\section*{Kramers--Heisenberg--Dirac cross section and its resonant reduction}

\subsection*{Premises and statement}

SI units are used. A molecule at rest, with fixed orientation, has states $|v\rangle$ of energy $E_v$ and couples to light through the electric dipole interaction $H'=-\boldsymbol\mu\cdot\mathbf E$. It passes from $|i\rangle$ to $|f\rangle$ while a laser photon of angular frequency $\omega_L$ and unit polarisation vector $\mathbf e_L$ is replaced by a scattered photon $\omega_S$, $\mathbf e_S$, with $\hbar\omega_S=\hbar\omega_L-(E_f-E_i)$. The scattered mode is initially empty, and the field is treated in the lowest contributing order. A cross section is a rate of events divided by the incident photon flux. The indices $r,s$ are Cartesian, and the detuning is $\Delta_v=E_v-E_i-\hbar\omega_L$.

The differential cross section is
\begin{equation}\label{eq:khd}
\frac{d\sigma}{d\Omega}=\frac{\omega_L\omega_S^3}{16\pi^2\varepsilon_0^2c^4}\,
\bigl|\mathbf e_S^*\cdot\boldsymbol\alpha\cdot\mathbf e_L\bigr|^2 ,
\end{equation}
where, for undamped states and nonvanishing denominators,
\begin{equation}\label{eq:alpha}
\alpha_{rs}=\sum_v\left[
\frac{\langle f|\mu_r|v\rangle\langle v|\mu_s|i\rangle}{E_v-E_i-\hbar\omega_L}
+\frac{\langle f|\mu_s|v\rangle\langle v|\mu_r|i\rangle}{E_v-E_i+\hbar\omega_S}\right].
\end{equation}
Near resonance with one excited electronic state, whose levels lose population at the rate $2\Gamma/\hbar$, the resonant part of the tensor is
\begin{equation}\label{eq:res}
\alpha_{rs}=\sum_v\frac{\langle f|\mu_r|v\rangle\langle v|\mu_s|i\rangle}{E_v-E_i-\hbar\omega_L-i\Gamma},
\end{equation}
with $v$ running over the levels of that state. For randomly oriented molecules the cross section for all scattered directions and polarisations together is
\begin{equation}\label{eq:tot}
\sigma=\frac{\omega_L\omega_S^3}{18\pi\varepsilon_0^2c^4}\sum_{r,s}|\alpha_{rs}|^2 .
\end{equation}
Problems 1 to 3 prove these statements. Problems 4 and 5 specialise them to one level and to a vibrational ladder, and Problem 6 applies them to a model of iodine vapour.

\subsection*{Problem 1. The two-photon amplitude}

Derive \eqref{eq:khd} and \eqref{eq:alpha} by second-order perturbation theory.

\paragraph{Solution.} In a quantisation volume $V$ the field at the molecule is
\begin{equation}
\mathbf E=\sum_k\sqrt{\frac{\hbar\omega_k}{2\varepsilon_0V}}\,
\bigl(\mathbf e_k a_k+\mathbf e_k^*a_k^\dagger\bigr),
\end{equation}
where $a_k$ annihilates a photon of mode $k$. The initial state has $n$ laser photons; the final state has $n-1$ of them and one scattered photon. Absorption contributes the field factor $\mathcal E_L=\sqrt{n\hbar\omega_L/2\varepsilon_0V}$ and emission the factor $\mathcal E_S=\sqrt{\hbar\omega_S/2\varepsilon_0V}$.

Two kinds of intermediate state connect these states. If absorption comes first, the intermediate energy exceeds the initial one by $E_v-E_i-\hbar\omega_L$. If emission comes first, the excess is $E_v-E_i+\hbar\omega_S$, and the two dipole components act in the opposite order. The second-order amplitude is the sum of the products of matrix elements, each divided by the initial minus the intermediate energy:
\begin{equation}\label{eq:T}
T=-\mathcal E_L\mathcal E_S\;\mathbf e_S^*\cdot\boldsymbol\alpha\cdot\mathbf e_L ,
\end{equation}
with $\boldsymbol\alpha$ given by \eqref{eq:alpha}. The number of scattered modes of one polarisation per unit energy and solid angle is
\begin{equation}\label{eq:rho}
\rho=\frac{V\omega_S^2}{8\pi^3\hbar c^3}.
\end{equation}
The golden rule gives the rate $(2\pi/\hbar)|T|^2\rho$ per solid angle, and the photon flux is $nc/V$. Hence
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{2\pi}{\hbar}\,
\frac{n\hbar^2\omega_L\omega_S}{4\varepsilon_0^2V^2}\,
\frac{V\omega_S^2}{8\pi^3\hbar c^3}\,\frac{V}{nc}\,
\bigl|\mathbf e_S^*\cdot\boldsymbol\alpha\cdot\mathbf e_L\bigr|^2 .
\end{equation}
The factors $n$, $V$ and $\hbar$ cancel, which leaves \eqref{eq:khd}.

\subsection*{Problem 2. Damping and the resonant reduction}

Let the amplitude of each excited level decay independently as $e^{-\Gamma t/\hbar}$. Take $|i\rangle$ and $|f\rangle$ as sharp levels and exclude pure dephasing. Derive \eqref{eq:res}, including the sign of $i\Gamma$.

\paragraph{Solution.} Measure energies from that of $n-1$ laser photons, so that the initial state has the energy $W=E_i+\hbar\omega_L$. To first order in the field, the amplitude $C_v$ of the state reached by absorption obeys
\begin{equation}
i\hbar\,\dot C_v=(E_v-i\Gamma)\,C_v-\mathcal E_L\langle v|\boldsymbol\mu\cdot\mathbf e_L|i\rangle\,e^{-iWt/\hbar}.
\end{equation}
The term $-i\Gamma$ produces the prescribed decay. The solution with $C_v(0)=0$ is
\begin{equation}\label{eq:C}
C_v=\frac{\mathcal E_L\langle v|\boldsymbol\mu\cdot\mathbf e_L|i\rangle}{\Delta_v-i\Gamma}
\left[e^{-iWt/\hbar}-e^{-iE_vt/\hbar}e^{-\Gamma t/\hbar}\right].
\end{equation}
For $t\gg\hbar/\Gamma$ the first term in the bracket remains. The final state is then driven by $-\mathcal E_S\sum_v\langle f|\mathbf e_S^*\cdot\boldsymbol\mu|v\rangle C_v$, which oscillates at the frequency $W/\hbar$. The golden rule therefore yields the same $\omega_S$ as before, and the amplitude \eqref{eq:T} with $\Delta_v$ replaced by $\Delta_v-i\Gamma$ in the absorption-first terms.

The resonant reduction takes as its premise
\begin{equation}
|\Delta_v-i\Gamma|\ll E_v-E_i+\hbar\omega_S
\end{equation}
for the contributing levels of one electronic state. It keeps their absorption-first terms and drops the emission-first terms and the other electronic states. What is kept is \eqref{eq:res}.

\subsection*{Problem 3. Random orientation}

Show that \eqref{eq:tot} holds for any complex tensor $\boldsymbol\alpha$ and any incident polarisation.

\paragraph{Solution.} Put $\mathbf p=\boldsymbol\alpha\cdot\mathbf e_L$ and let $\mathbf u$ be the unit vector along the scattered ray. The two scattered polarisations and $\mathbf u$ form an orthonormal basis, so
\begin{equation}
\sum_{\mathbf e_S}|\mathbf e_S^*\cdot\mathbf p|^2=|\mathbf p|^2-|\mathbf u\cdot\mathbf p|^2 .
\end{equation}
The integral $\int u_ru_s\,d\Omega$ is an isotropic tensor of trace $4\pi$ and thus equals $(4\pi/3)\delta_{rs}$. It follows that
\begin{equation}\label{eq:ang}
\int d\Omega\sum_{\mathbf e_S}|\mathbf e_S^*\cdot\mathbf p|^2=\frac{8\pi}{3}|\mathbf p|^2 .
\end{equation}
In the molecular frame $\boldsymbol\alpha$ is fixed and $\mathbf e_L$ is rotated at random. The average of $e_{L,s}e_{L,s'}^*$ is isotropic with unit trace, that is, $\delta_{ss'}/3$. The average of $|\mathbf p|^2$ is therefore $\frac13\sum_{r,s}|\alpha_{rs}|^2$. Multiplying the factor $1/16\pi^2$ of \eqref{eq:khd} by $8\pi/3$ and by $1/3$ gives $1/18\pi$, as in \eqref{eq:tot}.

\subsection*{Problem 4. One level: resonance fluorescence}

Keep a single nondegenerate level $v$ in \eqref{eq:res} and write $\boldsymbol\mu_{vi}=\langle v|\boldsymbol\mu|i\rangle$. Show that the cross section is the absorption cross section times a yield,
\begin{equation}\label{eq:fact}
\sigma=\sigma_{\rm abs}Y_f,\qquad Y_f=\frac{\hbar A_f}{2\Gamma},
\end{equation}
where
\begin{equation}\label{eq:absA}
\sigma_{\rm abs}=\frac{\omega_L|\boldsymbol\mu_{vi}|^2}{3\varepsilon_0c}\,\frac{\Gamma}{\Delta_v^2+\Gamma^2},
\qquad
A_f=\frac{\omega_S^3|\boldsymbol\mu_{fv}|^2}{3\pi\varepsilon_0\hbar c^3}.
\end{equation}

\paragraph{Solution.} In the steady state the absorption rate equals the loss rate $(2\Gamma/\hbar)|C_v|^2$. By \eqref{eq:C}, the orientational average of $|C_v|^2$ is $\mathcal E_L^2|\boldsymbol\mu_{vi}|^2/[3(\Delta_v^2+\Gamma^2)]$. Division of the rate by the flux $nc/V=2\varepsilon_0c\,\mathcal E_L^2/\hbar\omega_L$ gives $\sigma_{\rm abs}$. Its Lorentzian factor has the half width $\Gamma$ at half maximum.

The first-order golden rule with \eqref{eq:rho} and \eqref{eq:ang} gives the emission rate $(2\pi/\hbar)\mathcal E_S^2\rho\,(8\pi/3)|\boldsymbol\mu_{fv}|^2$, which is $A_f$. For one level the tensor is a product of two vectors, so that
\begin{equation}
\sum_{r,s}|\alpha_{rs}|^2=\frac{|\boldsymbol\mu_{fv}|^2|\boldsymbol\mu_{vi}|^2}{\Delta_v^2+\Gamma^2}.
\end{equation}
Inserting this in \eqref{eq:tot} reproduces the product \eqref{eq:fact}. At $\Delta_v=0$, $A_f$ is the spontaneous emission rate of the transition $v\to f$, and $Y_f$ is the fraction of all decays that take this path.

\subsection*{Problem 5. A vibrational ladder}

A diatomic molecule of reduced mass $m$ has a lower electronic state X and an upper state B. Both potentials are harmonic with the frequency $\omega_0$, their minima are a distance $d$ apart, and their lowest levels differ in energy by $E_{00}$. The transition dipole lies along the bond and has a constant magnitude $D$ (Condon approximation). Let $v$ and $f$ now be the vibrational quantum numbers in B and X, and define
\begin{equation}
\eta=\frac{m\omega_0d^2}{2\hbar},\qquad
x=\frac{\hbar\omega_L-E_{00}}{\hbar\omega_0},\qquad
g=\frac{\Gamma}{\hbar\omega_0}.
\end{equation}
Show that scattering from the lowest level of X to level $f$, at $\omega_S=\omega_L-f\omega_0$, has the cross section
\begin{equation}\label{eq:ladder}
\sigma_f=\frac{\omega_L\omega_S^3D^4\,|R_f|^2}{18\pi\varepsilon_0^2c^4(\hbar\omega_0)^2},
\qquad
R_f=\sum_{v=0}^\infty\frac{P_{fv}}{v-x-ig},
\end{equation}
with
\begin{equation}\label{eq:P}
P_{fv}=\frac{e^{-\eta}\eta^{f/2}}{\sqrt{f!}}\sum_{k=0}^{\min(f,v)}(-1)^k\binom fk\frac{\eta^{v-k}}{(v-k)!}.
\end{equation}
Express $R_f$ also as an integral over one vibrational period.

\paragraph{Solution.} With the $z$ axis along the bond, the tensor \eqref{eq:res} has the single component $\alpha_{zz}$. Since $\Delta_v=\hbar\omega_0(v-x)$, it equals $D^2R_f/\hbar\omega_0$ with $P_{fv}=\langle f_X|v_B\rangle\langle v_B|0_X\rangle$. Equation \eqref{eq:tot} then gives \eqref{eq:ladder}.

Take the vibrational coordinate as increasing from the minimum of X towards that of B. The lowering operators are then related by $b_B=b_X-\sqrt\eta$. Thus $|0_X\rangle$ is a coherent state of $b_B$ with eigenvalue $-\sqrt\eta$, and its weights are the Poisson probabilities $P_{0v}=e^{-\eta}\eta^v/v!$.

For $|\zeta|=1$ and $N=b_B^\dagger b_B$, the state $\zeta^N|0_X\rangle$ is an eigenstate of $b_B$ with eigenvalue $-\sqrt\eta\,\zeta$, hence of $b_X$ with eigenvalue $\sqrt\eta\,(1-\zeta)$. Its overlap with $|0_X\rangle$ is $\sum_vP_{0v}\zeta^v=e^{\eta(\zeta-1)}$. Using $\langle f_X|=\langle0_X|b_X^f/\sqrt{f!}$, we obtain
\begin{equation}
G_f(\zeta)=\sum_vP_{fv}\zeta^v=\frac{\eta^{f/2}}{\sqrt{f!}}\,(1-\zeta)^f\,e^{\eta(\zeta-1)} .
\end{equation}
The coefficient of $\zeta^v$ is \eqref{eq:P}.

For $g>0$ each denominator can be written as $1/(v-x-ig)=i\int_0^\infty e^{-iv\tau}e^{(ix-g)\tau}d\tau$. The sum over $v$ produces $G_f(e^{-i\tau})$, which has the period $2\pi$. Successive periods form a geometric series, whose sum gives
\begin{equation}\label{eq:time}
R_f=\frac{i}{1-e^{2\pi(ix-g)}}\int_0^{2\pi}G_f(e^{-i\tau})\,e^{(ix-g)\tau}\,d\tau .
\end{equation}
The periods add in phase for integer $x$ and alternate in sign for half-integer $x$.

\subsection*{Problem 6. A model of I$_2$ vapour at 514.5 nm}

Light of vacuum wavelength 514.5 nm excites the B--X band of I$_2$, whose atoms have the mass 126.9 amu. Represent the vapour by the model of Problem 5, with molecules at rest, fixed in random orientations and initially in the lowest level of X. The assumed parameters are $\omega_0/2\pi c=200$ cm$^{-1}$, $d=0.3$ \AA, $D=1$ debye and $\Gamma/hc=1$ cm$^{-1}$; the results are those of this model.

Compare two assumed positions of the band origin: $x=20$, which puts a level at the photon energy, and $x=20.5$, which puts the photon energy midway between two levels. Find the cross sections of the first four Stokes lines, and compare the first case with \eqref{eq:fact}.

\paragraph{Solution.} The reduced mass is half the atomic mass, so $\eta=16.9$, and $g=0.005$. The laser wavenumber is $19436$ cm$^{-1}$. The two cases correspond to $E_{00}/hc=15436$ cm$^{-1}$ and $15336$ cm$^{-1}$.

The resonant level $v=20$ has the Franck--Condon factor $P_{0v}=0.0684$. With $|\boldsymbol\mu_{vi}|^2=D^2P_{0v}$ and $\Delta_v=0$, equation \eqref{eq:absA} gives $\sigma_{\rm abs}=1.76 \times 10^{-16}$ cm$^2$. For emission, $|\boldsymbol\mu_{fv}|^2=D^2q_f$, where $q_f=|\langle f_X|v_B\rangle|^2=P_{fv}^2/P_{0v}$. The first Stokes line has $A_1=8.45 \times 10^{4}$ s$^{-1}$, against a total decay rate $2\Gamma/\hbar=3.77 \times 10^{11}$ s$^{-1}$, and so $Y_1=2.24 \times 10^{-7}$.

The table lists the scattered wavelength $\lambda_S=2\pi c/\omega_S$, the one-level result \eqref{eq:fact}, and the ladder result \eqref{eq:ladder} summed up to $v=80$. Cross sections are in cm$^2$ per molecule.

\begin{center}
\begin{tabular}{cccccc}
\hline
$f$ & $\lambda_S$ (nm) & $q_f$ & $\sigma_{\rm abs}Y_f$ & $\sigma_f$, $x=20$ & $\sigma_f$, $x=20.5$\\
\hline
1 & $519.8$ & $0.0379$ & $3.95 \times 10^{-23}$ & $3.95 \times 10^{-23}$ & $3.92 \times 10^{-27}$\\
2 & $525.3$ & $0.0134$ & $1.36 \times 10^{-23}$ & $1.36 \times 10^{-23}$ & $9.50 \times 10^{-27}$\\
3 & $530.9$ & $0.0310$ & $3.04 \times 10^{-23}$ & $3.04 \times 10^{-23}$ & $8.13 \times 10^{-28}$\\
4 & $536.6$ & $0.00982$ & $9.32 \times 10^{-24}$ & $9.32 \times 10^{-24}$ & $7.00 \times 10^{-27}$\\
\hline
\end{tabular}
\end{center}

For $x=20$ the ladder sum agrees with the one-level result to within 1\% for all four lines. They are resonance fluorescence from one level, with strengths proportional to $\omega_S^3q_f$, and the lines $f=1,3$ are stronger than the lines $f=2,4$.

For $x=20.5$ successive periods in \eqref{eq:time} alternate in sign, and each of the four cross sections is smaller by a factor of more than a hundred. The amplitudes of the levels on both sides of the photon energy interfere in \eqref{eq:ladder}, and the pattern is reversed: the lines $f=2,4$ are stronger than the lines $f=1,3$.

The gap between the two cases closes as the levels broaden, as the figure shows for the lines $f=1,2$ with $\Gamma$ varied and the other parameters fixed. For narrow levels the cross sections on a level ($x=20$) fall as $\Gamma^{-2}$, like the one-level result drawn for $f=1$, while those midway between levels ($x=20.5$) hardly change. By $g=1$, that is $\Gamma/hc=200$ cm$^{-1}$, only the first period in \eqref{eq:time} matters: the two cases nearly coincide, and the one-level result no longer applies.

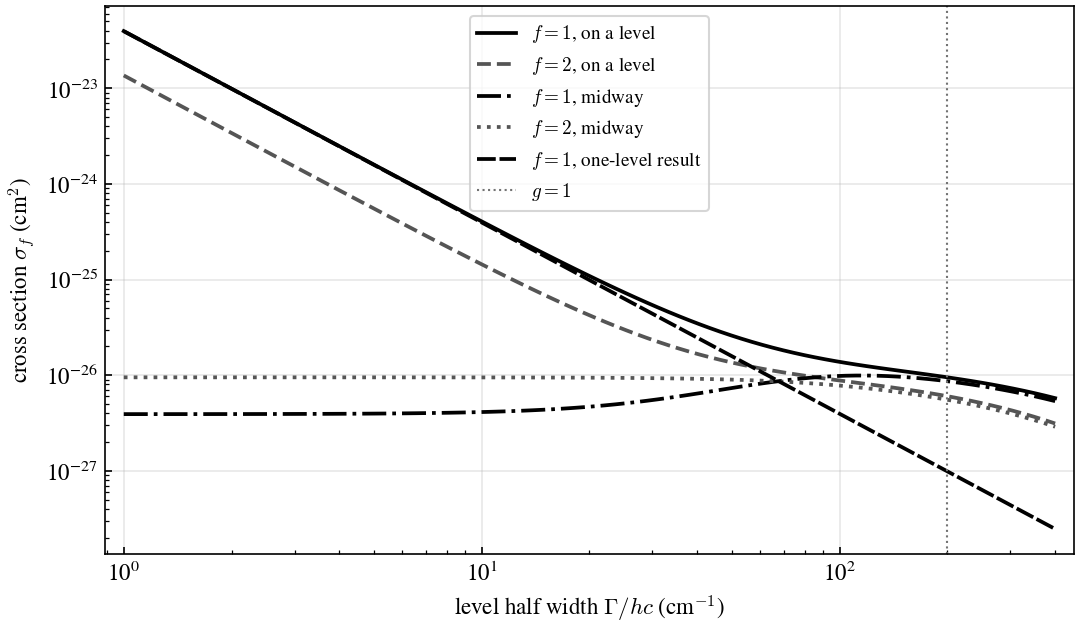

